\section*{Margin comments on the Gaussian fixed point, with an inference from data}

\paragraph{``Take the Gaussian Hamiltonian.''}
The weight is $e^{-H}$, with temperature absorbed in $H$, and
\begin{equation}
H=\int d^dx\left[\tfrac12(\nabla\phi)^2+\tfrac r2\phi^2-h\phi\right],\qquad
\phi(\mathbf x)=\int\frac{d^dq}{(2\pi)^d}\,e^{i\mathbf q\cdot\mathbf x}\phi(\mathbf q).
\label{H}
\end{equation}
Where do $r$ and $h$ come from on a simple cubic Ising lattice of spacing $a$? Let the bond energy be $-Js_is_j$ and $K=J/k_BT$. The mean-field entropy cost of a magnetisation $m$ per site is $m^2/2+m^4/12+\dots$, up to a constant. The model used here keeps the quadratic part and lets the $s_j$ be real:
\begin{equation}
H=\tfrac12\sum_j s_j^2-K\sum_{\langle ij\rangle}s_is_j-h_s\sum_j s_j,\qquad 0<K<\tfrac16 .
\end{equation}
With $s_{\mathbf q}=N^{-1/2}\sum_j s_je^{-i\mathbf q\cdot\mathbf x_j}$ for $N$ sites, each mode $\mathbf q\neq0$ has
\begin{equation}
\langle|s_{\mathbf q}|^2\rangle=\frac{1}{K[\rho+p(\mathbf q)]},\quad
\rho=\frac1K-6,\quad p(\mathbf q)=4\sum_{i=1}^{3}\sin^2\frac{q_ia}{2}.
\label{S}
\end{equation}
At small $q$, $p=q^2a^2+\dots$. Setting $\phi=(K/a)^{1/2}s$ then gives the unit gradient coefficient of (\ref{H}), together with
\begin{equation}
r=\frac{\rho}{a^2},\qquad h=\frac{h_s}{K^{1/2}a^{5/2}} .
\label{map}
\end{equation}

\paragraph{The data.}
The following readings are made up for this exercise and rounded. The diffuse intensity is $I(\mathbf q)=A\langle|s_{\mathbf q}|^2\rangle$ with unknown scale $A$, and both wave vectors lie along a cube edge.
\begin{center}
\begin{tabular}{lll}
quantity & reading & relative standard deviation\\
$I_1$ at $q_1=\pi/(8a)$ & 1550 counts & 1\,\%\\
$I_2$ at $q_2=3\pi/(8a)$ & 421 counts & 1\,\%\\
$\langle s\rangle$ in the field $h_s$ & 0.0500 & 1\,\%
\end{tabular}
\end{center}
The three errors are independent. Wanted are $K$, $A$ and $h_s$, and from them the starting point $(r,h)$ of the flow.

\paragraph{``Integrate out the shell.''}
Let the cutoff $\Lambda=\pi/a$ bound each component $|q_i|$, so that the region is the Brillouin zone. The shell is this cube minus its copy shrunk by $b$. A quadratic $H$ does not couple shell modes to retained modes, so their integral is a factor independent of the retained field. It changes the free energy and leaves $r$ and $h$ alone. The field couples to $\mathbf q=0$, which is retained. For $b=2$ both measured wave vectors are retained too, since $3\pi/8<\pi/2$; their intensities are the same before and after the first shell is removed.

\paragraph{``Rescale the field.''}
Put $\mathbf q=\mathbf q'/b$ and $\phi(\mathbf q'/b)=\zeta\phi'(\mathbf q')$. The measure supplies $b^{-d}$, so the gradient coefficient becomes $\zeta^2b^{-d-2}$ and the mass coefficient $\zeta^2b^{-d}r$. Requiring a unit gradient coefficient fixes $\zeta=b^{(d+2)/2}$. The source term is $-h\phi(\mathbf q=0)$, with no integral and hence no $b^{-d}$. Therefore
\begin{equation}
r'=b^2r,\qquad h'=b^{(d+2)/2}h,
\label{flow}
\end{equation}
with the Gaussian fixed point at $r=h=0$. In real space the same step reads $\phi(\mathbf x)=b^{-(d-2)/2}\phi'(\mathbf x/b)$; the two powers differ by the $b^{d}$ of the Fourier integral.

\paragraph{``Count powers for any other term.''}
A local term with $m$ fields and $k$ gradients acquires $b^{y}$, where
\begin{equation}
y=d-\frac{m(d-2)}2-k .
\label{y}
\end{equation}
Why may shell averages be ignored here? To first order in the coefficient, averaging contracts pairs of shell fields and so produces terms with fewer fields. For example, $\phi^4$ yields $\phi_<^4+6G\phi_<^2+3G^2$, where $\phi_<$ is the retained field and $G$ the shell variance. Ordered by $m$, the linearised flow is triangular, and $b^y$ are its eigenvalues.

For $\phi^{2p}$ with $p>1$, $y=0$ at $d_c=2p/(p-1)$. The lattice correction $-a^2q_i^4/12$ in $p/a^2$ has $m=2$, $k=4$, hence $y=-2$: each step with $b=2$ divides its coefficient by 4. The omitted $\phi^4$ term has $y=1$ in $d=3$, so the fixed point is unstable to it. The parameters inferred below belong to the quadratic model.

\paragraph{``The exponents follow.''}
With $J$ fixed, $k_BT_c=6J$ and $\rho=6t$, where $t=(T-T_c)/T_c$. Thus $r$ is linear in $t$. The length $\xi=r^{-1/2}$ gives $\nu=1/2$; the correlator $1/q^2$ at $r=0$ gives $\eta=0$; the susceptibility $1/r$ gives $\gamma=1$. For the free energy density $f$, the shell's additive part is regular at $r=0$. For $0<d<4$, substituting $q=\sqrt r\,x$ in
\begin{equation}
\frac{\partial^2f}{\partial r^2}=-\frac12\int\frac{d^dq}{(2\pi)^d}\frac1{(q^2+r)^2}
\end{equation}
gives a leading $r^{d/2-2}$, so $\alpha=2-d/2$. In $d=3$ the leading term is $-1/(16\pi\sqrt r)$.

\paragraph{Inverting the readings.}
Write $p_i=p(q_i)$. The scale $A$ cancels in $R=I_1/I_2=(\rho+p_2)/(\rho+p_1)$, so
\begin{equation}
\rho=\frac{p_2-Rp_1}{R-1},\qquad K=\frac1{6+\rho},\qquad A=KI_1(\rho+p_1).
\label{inv}
\end{equation}
The uniform mode gives $\langle s\rangle=h_s/(1-6K)$, hence $h_s=K\rho\langle s\rangle$. The readings yield
\begin{equation}
\rho=0.251,\quad K=0.1600,\quad A=100\ \mathrm{counts},\quad h_s=0.00201.
\end{equation}
By (\ref{map}), $ra^2=0.251$ and $ha^{5/2}=0.00503$.

\paragraph{How the errors enter.}
Differentiating $\ln R=\ln(\rho+p_2)-\ln(\rho+p_1)$ gives
\begin{equation}
\frac{\delta\rho}{\rho}=-g\left(\frac{\delta I_1}{I_1}-\frac{\delta I_2}{I_2}\right),\qquad
g=\frac{(\rho+p_1)(\rho+p_2)}{\rho(p_2-p_1)} .
\label{err}
\end{equation}
Here $g=2.20$. Adding the independent errors in quadrature gives $\sigma_\rho/\rho=3.12$\,\%. At fixed wave vectors $g$ diverges as $1/\rho$ at the critical point.

For the coupling, $\delta K/K=-[\rho/(6+\rho)]\,\delta\rho/\rho$, which gives 0.125\,\%. A small relative error in $K$ is thus a larger one in $r$, because $r$ measures the distance of $K$ from $1/6$.

Towards the critical point the relative error of $\rho$ climbs steeply, while that of $K$ levels off. The two are plotted against $\rho$ with the wave vectors fixed at $q_1=\pi/(8a)$ and $q_2=3\pi/(8a)$ and an independent error of 1\,\% in each intensity. The vertical line marks the inferred $\rho=0.251$, which lies near the shallow minimum of $\sigma_\rho/\rho$.

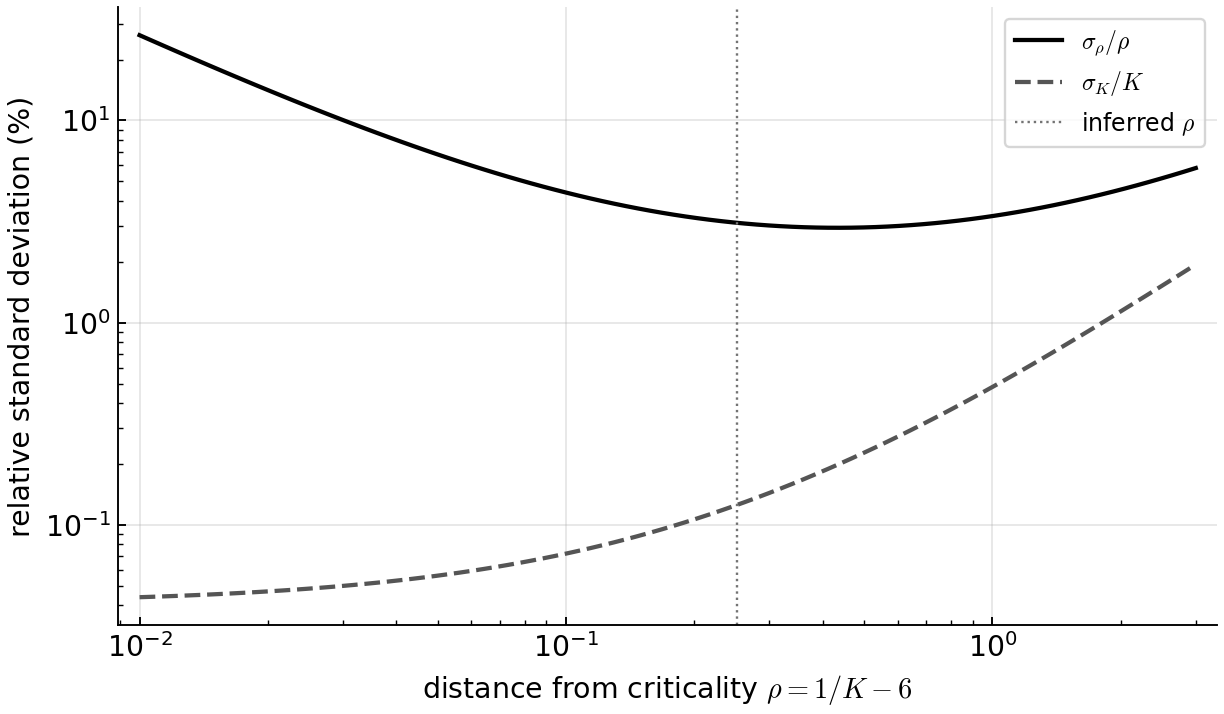

For the scale, $\rho$ and $I_1$ in (\ref{inv}) are correlated and must not be combined in quadrature. Inserting (\ref{err}) first gives
\begin{equation}
\frac{\delta A}{A}=(1-w)\frac{\delta I_1}{I_1}+w\frac{\delta I_2}{I_2},\qquad
w=\frac{(\rho+p_2)(6-p_1)}{(p_2-p_1)(6+\rho)} .
\end{equation}
The weights sum to 1, as they must: a common factor in both intensities changes $A$ and leaves $\rho$ alone. The result is $\sigma_A/A=1.32$\,\%.

For the lattice field,
\begin{equation}
\frac{\delta h_s}{h_s}=\frac{\delta\langle s\rangle}{\langle s\rangle}+\frac{6}{6+\rho}\frac{\delta\rho}{\rho},
\end{equation}
so $\sigma_{h_s}/h_s=3.15$\,\%.

\paragraph{What the flow does to the errors.}
After $n$ steps with $b=2$ in $d=3$, $r_n=4^nr$ and $h_n=2^{5n/2}h$. Absolute errors grow by these factors; relative errors stay fixed. The combination
\begin{equation}
u=\frac{h}{r^{5/4}}=\langle s\rangle\,K^{1/2}\rho^{-1/4}
\end{equation}
is the same at every step. Its error is
\begin{equation}
\frac{\delta u}{u}=\frac{\delta\langle s\rangle}{\langle s\rangle}-\left[\frac14+\frac{\rho}{2(6+\rho)}\right]\frac{\delta\rho}{\rho},
\end{equation}
which gives $u=0.0282$ with a relative standard deviation of 1.31\,\%, smaller than that of $\rho$ or $h_s$.

The mass first exceeds $\Lambda^2$ at the third step: $r_2a^2=4.02$ and $r_3a^2=16.1$, against $\Lambda^2a^2=9.87$. This count is unchanged for every $\rho$ within five standard deviations of the inferred value.